# Cotton–Mouton birefringence of a gas, derived in two ways

A gas in a static magnetic field of flux density $B$ has one refractive index, $n_\parallel$, for light polarized along the field and another, $n_\perp$, for light polarized across it. With $N$ molecules per unit volume at temperature $T$, the difference $\Delta n=n_\parallel-n_\perp$ is given by the Buckingham–Pople formula

$$\Delta n=\frac{NB^2}{4\varepsilon_0}\left[\Delta\eta+\frac{1}{5k_BT}\left(\alpha_{ab}\xi_{ab}-\tfrac13\alpha_{aa}\xi_{bb}\right)\right],\tag{1}$$

$$\Delta\eta=\tfrac15\left(\eta_{ab,ab}-\tfrac13\eta_{aa,bb}\right).\tag{2}$$

Here $\alpha$ is the polarizability, $\xi$ the magnetizability and $\eta$ the hypermagnetizability of one molecule. Route 1 obtains the formula from a classical average over orientations, and Route 2 from quantum perturbation theory for a rotor. At each **Predict**, write down an answer before reading on.

## The common starting point

### Conventions

Units are SI, and $\beta=1/k_BT$. The static field points along the laboratory $z$ axis, and the light travels along $y$. Indices $i,j,k,l$ refer to laboratory axes and $a,b,c,d$ to axes fixed in the molecule. Repeated indices of these two sets are summed; the labels $x,y,z$ are not.

The molecule is rigid and neutral. It has no magnetic moment in zero field, whether from electrons, nuclei or rotation. Its energy in the field, to second order, defines the symmetric tensor $\xi$:

$$V=-\tfrac12\xi_{ij}B_iB_j=-\tfrac12B^2\xi_{zz}.\tag{3}$$

A weak light wave with electric field $\mathrm{Re}(\mathcal E_je^{-\mathrm i\omega t})$ induces a dipole of amplitude $\tilde\alpha_{ij}\mathcal E_j$. Expanding this polarizability in the static field defines the other tensors:

$$\tilde\alpha_{ij}=\alpha_{ij}+\mathrm i\gamma_{ij,k}B_k+\tfrac12\eta_{ij,kl}B_kB_l.\tag{4}$$

The first index pair of $\eta$ is electric and the second magnetic. At $\omega=0$ it is the mixed derivative $-\partial^4W/\partial\mathcal E_i\partial\mathcal E_j\partial B_k\partial B_l$ of the molecular energy $W$. In (1), both $\alpha$ and $\eta$ are taken at the frequency of the light.

We assume no absorption, so $\tilde\alpha$ is Hermitian. Time reversal requires $\tilde\alpha_{ij}(\mathbf B)=\tilde\alpha_{ji}(-\mathbf B)$. Together these make $\alpha$ and $\eta$ real and symmetric in $ij$, and $\gamma$ real and antisymmetric in $ij$. As a second derivative, $\eta$ is also symmetric in $kl$.

The molecular components are constants. The laboratory components depend on orientation through the direction cosines $R_{ia}$, as in $\alpha_{ij}=R_{ia}R_{jb}\alpha_{ab}$.

### From molecules to refractive indices

> **Predict.** The term in $\gamma$ is linear in $B$. Does it contribute to $\Delta n$ at first order in the density?

For independent molecules the relative permittivity, to first order in $N$, is

$$\varepsilon_{ij}=\delta_{ij}+\frac{N}{\varepsilon_0}\langle\tilde\alpha_{ij}\rangle,$$

where the brackets denote the thermal average in the field. The gas is symmetric under rotation about $z$. Hence $\varepsilon_{xx}=\varepsilon_{yy}$, $\varepsilon_{xy}=-\varepsilon_{yx}=\mathrm ig$, and the elements that couple $z$ to $x$ or $y$ vanish. The real number $g$ comes from $\gamma$ and is proportional to $N$.

We take the relative permeability at the optical frequency as one. A wave polarized along $z$ then has $n_\parallel^2=\varepsilon_{zz}$. For the other wave, the electric displacement along the direction of travel must vanish, so $\mathcal E_y=-\varepsilon_{yx}\mathcal E_x/\varepsilon_{yy}$ and

$$n_\perp^2=\varepsilon_{xx}-\frac{g^2}{\varepsilon_{xx}}.$$

The last term is of order $N^2$, and the antisymmetric $\gamma$ has no diagonal elements. It therefore drops out at first order in $N$. Expanding the square roots and subtracting gives

$$\Delta n=\frac{N}{2\varepsilon_0}\left\langle A+\tfrac12B^2Y\right\rangle,\tag{5}$$

with the two functions of orientation

$$A=\alpha_{zz}-\alpha_{xx},\qquad Y=\eta_{zz,zz}-\eta_{xx,zz}.$$

Each route must now evaluate the average in (5) to order $B^2$.

## Route 1: classical average over orientations

### Step 1. Expand the Boltzmann weight

The kinetic energy of a classical rigid body is a quadratic form, with constant coefficients, in the body-fixed components of its angular momentum. The potential $V$ does not contain these components. Integrating over them gives a factor that is the same for every orientation and cancels from averages. What remains is

$$\langle A\rangle=\frac{\langle Ae^{-\beta V}\rangle_0}{\langle e^{-\beta V}\rangle_0},$$

where the subscript 0 denotes the zero-field average, in which all orientations are equally likely.

> **Predict.** Numerator and denominator both change at order $B^2$. Which change reaches the birefringence?

Suppose that $V$ varies with orientation by much less than $k_BT$. To first order in $V$,

$$\langle A\rangle=\langle A\rangle_0-\beta\left[\langle AV\rangle_0-\langle A\rangle_0\langle V\rangle_0\right].$$

In zero field the $x$ and $z$ axes are equivalent, so $\langle A\rangle_0=0$. The change of the denominator multiplies this zero and disappears. With (3), the numerator leaves

$$\langle A\rangle=\tfrac12\beta B^2\langle A\xi_{zz}\rangle_0.$$

### Step 2. Combine the two contributions

The term in $Y$ already carries $B^2$, so its zero-field average suffices. Both contributions then have the same index pattern, and we collect them in one tensor:

$$C_{ijkl}=\eta_{ij,kl}+\beta\,\alpha_{ij}\xi_{kl}.$$

Equation (5) becomes

$$\Delta n=\frac{NB^2}{4\varepsilon_0}\langle C_{zzzz}-C_{xxzz}\rangle_0.\tag{6}$$

### Step 3. Find the form of the average

> **Predict.** The tensor $C$ is symmetric within each index pair. How many independent numbers survive the average over orientations?

Rotating the laboratory axes leaves the uniform distribution unchanged, so $\langle C_{ijkl}\rangle_0$ is an isotropic tensor. Every isotropic tensor of rank four in three dimensions is a linear combination of $\delta_{ij}\delta_{kl}$, $\delta_{ik}\delta_{jl}$ and $\delta_{il}\delta_{jk}$. Symmetry in $ij$ makes the last two coefficients equal, and two numbers survive:

$$\langle C_{ijkl}\rangle_0=P\,\delta_{ij}\delta_{kl}+Q\,(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}).$$

In particular, $\langle C_{zzzz}\rangle_0=P+2Q$ and $\langle C_{xxzz}\rangle_0=P$. The difference needed in (6) is $2Q$.

### Step 4. Fix the coefficients

> **Predict.** Which combinations of the components of $C$ are known without doing any integral?

A full contraction is a scalar, because $R_{ia}R_{ib}=\delta_{ab}$. It has the same value in every orientation and equals its own average. Contracting the isotropic form in the two distinct ways, with $\delta_{ii}=3$, gives

$$C_{aabb}=9P+6Q,\qquad C_{abab}=3P+12Q.$$

The solution is

$$P=\frac{2C_{aabb}-C_{abab}}{15},\qquad Q=\frac{3C_{abab}-C_{aabb}}{30}.$$

Inserting the definition of $C$,

$$2Q=\tfrac15\left(\eta_{ab,ab}-\tfrac13\eta_{aa,bb}\right)+\frac{\beta}{5}\left(\alpha_{ab}\xi_{ab}-\tfrac13\alpha_{aa}\xi_{bb}\right).$$

Substitution in (6) gives (1) and (2). The first term comes from the change of each molecule's polarizability in the field. The second, the orientational term, comes from the change in the distribution of orientations.

## Route 2: perturbation theory for a quantum rotor

Now the molecule is a quantum rigid rotor of any shape, with Hamiltonian $H_0+V$. The free Hamiltonian $H_0$ commutes with all rotations and has eigenstates $|r\rangle$ with energies $E_r$. Their populations are $p_r=e^{-\beta E_r}/Z$, where $Z=\mathrm{Tr}\,e^{-\beta H_0}$, and the subscript 0 denotes the average with these populations. The laboratory components of the tensors are operators. They commute with one another, since each is a function of orientation.

### Step 1. Split the tensors into irreducible parts

> **Predict.** A symmetric tensor has six components. How many remain when its trace is removed, and where does that number appear in (1)?

Five remain, and they will supply the factor $1/5$. Choose five real symmetric traceless matrices $u^\mu$ with $u^\mu_{ij}u^\nu_{ij}=\delta_{\mu\nu}$. In the order $x,y,z$, the first two are

$$u^1=\frac{\mathrm{diag}(-1,-1,2)}{\sqrt6},\qquad u^2=\frac{\mathrm{diag}(1,-1,0)}{\sqrt2}.$$

Each of the other three has $1/\sqrt2$ in one symmetric pair of off-diagonal positions. Summing over this basis gives the projector onto symmetric traceless tensors:

$$\sum_\mu u^\mu_{ij}u^\mu_{kl}=\tfrac12(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk})-\tfrac13\delta_{ij}\delta_{kl}.\tag{7}$$

Define $\alpha^\mu=u^\mu_{ij}\alpha_{ij}$, $\xi^\mu=u^\mu_{ij}\xi_{ij}$ and $\eta^{\mu\nu}=u^\mu_{ij}\eta_{ij,kl}u^\nu_{kl}$; these superscripts are labels. The operators in (3) and (5) contain

$$A=\sqrt{\tfrac32}\,\alpha^1-\sqrt{\tfrac12}\,\alpha^2,\qquad \xi_{zz}=\tfrac13\xi_{aa}+\sqrt{\tfrac23}\,\xi^1.\tag{8}$$

The coefficients of $\alpha^1$ and $\xi^1$ multiply to one.

### Step 2. Use the symmetry of the Hamiltonian

A rotation mixes the five components by a real orthogonal matrix $D$. These matrices form the irreducible representation of angular momentum 2. It has no invariant vector, so the zero-field average of any five-component operator of this kind vanishes.

Next consider a $5\times5$ matrix $M$ whose elements are either $\langle\eta^{\mu\nu}\rangle_0$ or $\mathrm{Tr}[F\alpha^\mu G\xi^\nu]$, with $F$ and $G$ functions of $H_0$.

> **Predict.** What does rotational symmetry leave of the 25 elements of $M$?

Rotating every operator inside a trace leaves the trace unchanged, and functions of $H_0$ are unaffected by the rotation. Hence $M=DMD^{\mathsf T}$, so $M$ commutes with every $D$. By Schur's lemma it is a multiple of the unit matrix:

$$M^{\mu\nu}=\delta_{\mu\nu}\,\tfrac15\sum_\rho M^{\rho\rho}.\tag{9}$$

### Step 3. Evaluate the hypermagnetizability term

Apply the decompositions (8) to the electric and magnetic pairs of $Y$. The part that contains the trace over the magnetic pair is a five-component operator and averages to zero. The part in $\eta^{21}$ averages to zero by (9). What remains is $\langle\eta^{11}\rangle_0$, and (9) with (7) gives

$$\langle Y\rangle_0=\tfrac15\sum_\mu\langle\eta^{\mu\mu}\rangle_0=\tfrac15\left(\eta_{ab,ab}-\tfrac13\eta_{aa,bb}\right)=\Delta\eta.\tag{10}$$

The sum over $\mu$ is a scalar with the same value in every rotational state. This term is therefore independent of the populations.

### Step 4. Perturb the density operator

> **Predict.** May $e^{-\beta(H_0+V)}$ be replaced by $e^{-\beta H_0}e^{-\beta V}$, as for the classical weight?

The operators $H_0$ and $V$ do not commute when $\xi$ is anisotropic, so the exponential does not factorize. Duhamel's formula gives, to first order in $V$,

$$e^{-\beta(H_0+V)}=e^{-\beta H_0}-\int_0^\beta e^{-(\beta-\tau)H_0}\,V\,e^{-\tau H_0}\,d\tau.$$

Multiply by $A$, take the trace in the states $|r\rangle$ and divide by the perturbed partition function:

$$\langle A\rangle=\langle A\rangle_0-\sum_{r,s}K_{rs}A_{rs}V_{sr}+\beta\langle A\rangle_0\langle V\rangle_0,$$

$$K_{rs}=\frac1Z\int_0^\beta e^{-\tau E_r-(\beta-\tau)E_s}\,d\tau=\frac{p_r-p_s}{E_s-E_r}.$$

For equal energies the integral gives $K_{rs}=\beta p_r$. These terms describe the repopulation of levels that the field shifts. The terms with unequal energies describe the mixing of rotational states.

By Step 2, $\langle A\rangle_0=0$. The isotropic part of $\xi$ adds a constant to the energy and drops out. The matrix $\sum_{r,s}K_{rs}\alpha^\mu_{rs}\xi^\nu_{sr}$ is an integral of traces of the type covered by (9), so it equals $\chi\,\delta_{\mu\nu}$ with

$$\chi=\tfrac15\sum_\mu\sum_{r,s}K_{rs}\,\alpha^\mu_{rs}\,\xi^\mu_{sr}.\tag{11}$$

Equations (3) and (8) now give $\langle A\rangle=\tfrac12B^2\chi$. Together with (5) and (10),

$$\Delta n=\frac{NB^2}{4\varepsilon_0}\,(\Delta\eta+\chi).\tag{12}$$

### Step 5. Take the high-temperature limit

> **Predict.** The sum (11) contains energy denominators, while (1) contains none. What removes them?

Put $v=\beta(E_s-E_r)/2$. Since $(p_r-p_s)/(p_r+p_s)=\tanh v$,

$$K_{rs}=\beta\,\frac{p_r+p_s}{2}\,\frac{\tanh v}{v}.\tag{13}$$

Assume that the pairs of levels that carry the sum are separated by much less than $k_BT$. Then $\tanh v/v\to1$: the population difference cancels the denominator. The closure relation $\sum_s|s\rangle\langle s|=1$ performs one of the sums over states, and because $\alpha^\mu$ and $\xi^\mu$ commute,

$$\chi\to\frac\beta5\sum_\mu\langle\alpha^\mu\xi^\mu\rangle_0=\frac\beta5\left(\alpha_{ab}\xi_{ab}-\tfrac13\alpha_{aa}\xi_{bb}\right).$$

The last equality is (7) again. Inserting this in (12) gives (1), with no integral over orientations.

## Axial molecules

Let both tensors be symmetric about the molecular axis 3, with unit vector $\mathbf e$. Define $\bar\alpha=\alpha_{aa}/3$, $\Delta\alpha=\alpha_{33}-\alpha_{11}$ and $\Delta\xi=\xi_{33}-\xi_{11}$. Then

$$\alpha_{ij}=\bar\alpha\,\delta_{ij}+\Delta\alpha\left(e_ie_j-\tfrac13\delta_{ij}\right),$$

and likewise for $\xi$. The traceless tensor in parentheses, contracted with itself, gives $2/3$. Hence $\alpha_{ab}\xi_{ab}-\tfrac13\alpha_{aa}\xi_{bb}=\tfrac23\Delta\alpha\,\Delta\xi$, and

$$\Delta n=\frac{NB^2}{4\varepsilon_0}\left[\Delta\eta+\frac{2\,\Delta\alpha\,\Delta\xi}{15k_BT}\right].\tag{14}$$

### The quantum correction for a linear rotor

> **Predict.** Does quantized rotation raise or lower the magnitude of the orientational term?

A linear rotor has levels $E_J=k_B\Theta J(J+1)$, which defines its rotational temperature $\Theta$; put $\sigma=\Theta/T$. If $\theta$ is the angle between its axis and the field, then $\alpha^1=\sqrt{2/3}\,\Delta\alpha\,P_2(\cos\theta)$, with $P_2$ the Legendre polynomial, and likewise for $\xi^1$. Gaunt's integral and the orthogonality of the $3j$ symbols give

$$\sum_{m,m'}|\langle J'm'|P_2|Jm\rangle|^2=\tfrac15S_{JJ'},\qquad S_{JJ'}=(2J+1)(2J'+1)\begin{pmatrix}J&2&J'\\0&0&0\end{pmatrix}^2.$$

The strengths vanish unless $J'=J$ or $J\pm2$, where they are

$$S_{JJ}=\frac{J(J+1)(2J+1)}{(2J-1)(2J+3)},\quad S_{J,J+2}=\frac{3(J+1)(J+2)}{2(2J+3)},\quad S_{J,J-2}=\frac{3J(J-1)}{2(2J-1)}.$$

They add up to $2J+1$. The share of $S_{JJ}$ tends to $1/4$ at large $J$, so in the classical limit repopulation supplies one quarter of the orientational term and state mixing three quarters.

Allow nuclear-spin weights $w_J$ that depend on the parity of $J$; coupled levels then share the same weight. By (9), $\chi$ equals the $\mu=1$ term of (11) without the factor $1/5$. Symmetry in $r$ and $s$ lets us replace $(p_r+p_s)/2$ in (13) by $p_r$, so

$$\chi=\frac{2\,\Delta\alpha\,\Delta\xi}{15k_BT}\,f,\qquad f=\frac1Z\sum_{J,J'}w_Je^{-\sigma J(J+1)}S_{JJ'}\frac{\tanh v}{v},\tag{15}$$

with $Z=\sum_J w_J(2J+1)e^{-\sigma J(J+1)}$. Thus $f$ is a weighted mean of $\tanh v/v$, which cannot exceed one: quantization lowers the magnitude.

For $J'=J+2$ we have $v=\sigma(2J+3)$, and for $J'=J-2$ we have $v=-\sigma(2J-1)$. It follows that

$$\sum_{J'}S_{JJ'}v^2=3\sigma^2(2J+1)\,[J(J+1)+3].$$

The inequality $\tanh v/v\ge1-v^2/3$ then gives

$$1-\sigma^2\left[\langle J(J+1)\rangle_0+3\right]\le f\le1.$$

For $\sigma\ll1$ the sums over $J$ become integrals and $\langle J(J+1)\rangle_0\to1/\sigma$. The mean of $v^2$ is then $3\sigma$ to leading order, and that of $v^4$ is of order $\sigma^2$. Expanding $\tanh v/v$ yields

$$f=1-\sigma+O(\sigma^2).\tag{16}$$

## A model for nitrogen gas

Take an ideal gas at 273 K and a pressure of 1 atm, probed at the vacuum wavelength $\lambda$ = 633 nm over a path $L$ = 1 m in a field of 5 T. A linear rotor stands in for N$_2$. All its parameters are assumed, the optical ones as values at this wavelength, so the results are those of the model and not of real nitrogen.

| Assumed parameter | Value |
|---|---|
| $\bar\alpha$ | 2 × 10⁻⁴⁰ C m²/V |
| $\Delta\alpha$ | 8 × 10⁻⁴¹ C m²/V |
| $\Delta\xi$ | -1 × 10⁻²⁸ J/T² |
| $\Delta\eta$ | 10⁻⁵⁰ C m²/(V T²) |
| $\Theta$ | 3 K |
| $w_J$ for even and odd $J$ | 2 and 1 |

> **Predict.** With $\Delta\alpha>0$ and $\Delta\xi<0$, what sign has the orientational term?

Apart from a constant, $V=-\tfrac12B^2\Delta\xi\cos^2\theta$, which is lowest when the axis lies across the field. The axis is the most polarizable direction, so this alignment favours $n_\perp$ and the term is negative.

The ideal-gas law gives $N$ = 2.69 × 10²⁵ m⁻³. In (14), the hypermagnetizability contributes 1.90 × 10⁻¹³ to $\Delta n$ and the orientational term contributes −5.37 × 10⁻¹². The orientational term is the larger in magnitude, and the sum is $\Delta n$ = −5.18 × 10⁻¹². The phase difference $2\pi L\,\Delta n/\lambda$ between the two polarizations is −5.14 × 10⁻⁵ rad.

For $\sigma$ = 0.0110, the sum (15) gives $f$ = 0.98908, compared with 0.98901 from the first two terms of (16). The quantum formula (12) then gives $\Delta n$ = −5.12 × 10⁻¹².

The factor $f$ is plotted against temperature for the model rotor, with $\Theta$ = 3 K and weights 2 and 1 for even and odd $J$. The full sum (15) stays below the classical value of one and follows $1-\Theta/T$ for $T\gg\Theta$, but falls less steeply than this approximation as $T$ approaches $\Theta$. The terms with $J'=J$, which describe repopulation, tend to one quarter at high temperature, and state mixing supplies the rest of $f$.

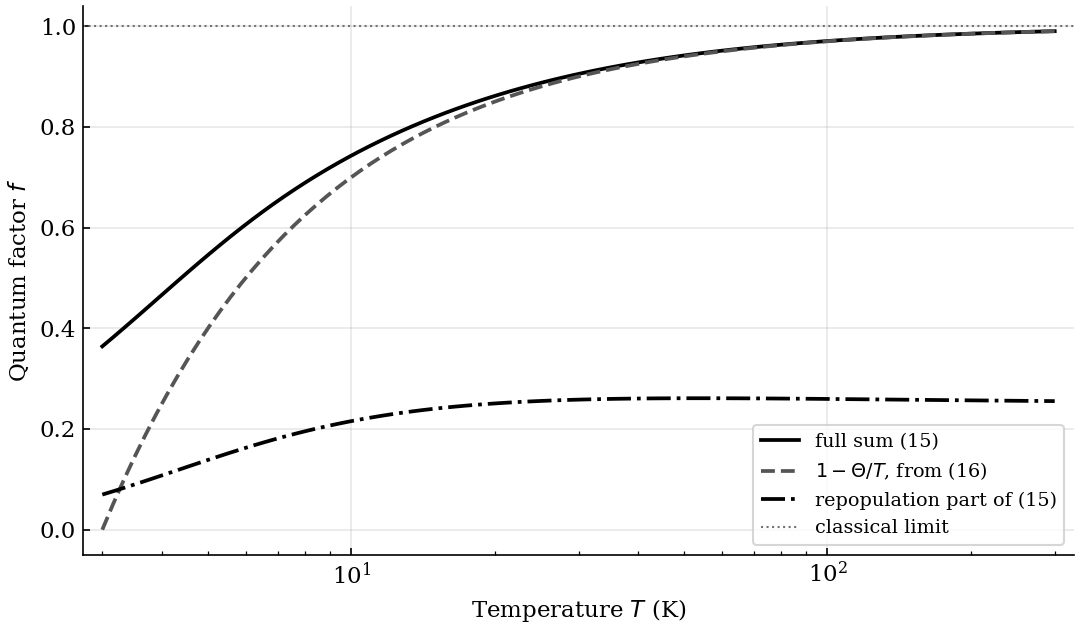

> **Predict.** In (14), how does each contribution change if the temperature is doubled at fixed pressure?

The density halves, so the hypermagnetizability contribution halves and the orientational contribution falls to one quarter. Dividing out the density separates them: a plot of $4\varepsilon_0\Delta n/NB^2$ against $1/T$ is a straight line with intercept $\Delta\eta$ and slope $2\Delta\alpha\,\Delta\xi/15k_B$.

## What each route assumes

> **Predict.** Which premises does the agreement of the two routes leave untested?

**Both routes** start from (3) and (5), so their agreement checks the averaging and leaves these shared premises untested:

- The molecules are independent and in thermal equilibrium, with Boltzmann populations. The refractive indices are expanded to first order in $N$; in the model, $N\bar\alpha/\varepsilon_0$ = 6.07 × 10⁻⁴.
- Each molecule is rigid and neutral and has no magnetic moment in zero field. Its tensors, in molecular axes, do not depend on temperature or rotational state.
- The light is not absorbed, is too weak to align the molecules, and couples through the induced electric dipole. Its frequency and its detuning from every resonance are large compared with the rotational frequencies, so that (4) applies at each orientation.
- The field is weak enough for expansion to order $B^2$, with the variation of $V$ small compared with $k_BT$. In the model, their ratio is $|\Delta\xi|B^2/2k_BT$ = 3.32 × 10⁻⁷.

**Route 1** adds that rotation is classical from the outset. Kinetic and potential energy then separate in the Boltzmann weight, and the moments of inertia cancel. Its mathematical tool is the general form of an isotropic tensor of rank four.

**Route 2** adds a rotationally invariant quantum Hamiltonian, and its tools are Duhamel's formula and Schur's lemma. It reaches (12) without a condition on the level spacing, so the term $\Delta\eta$ needs no classical limit. To reach the orientational term of (1), it further assumes that the coupled levels are close together on the scale of $k_BT$. For a linear rotor this means $\Theta\ll T$, and (16) gives the leading relative correction to that term as $-\Theta/T$.

Neither route assumes any molecular symmetry or common principal axes for $\alpha$ and $\xi$ in deriving (1). Axial symmetry enters in (14), and the linear-rotor spectrum in (15) and (16).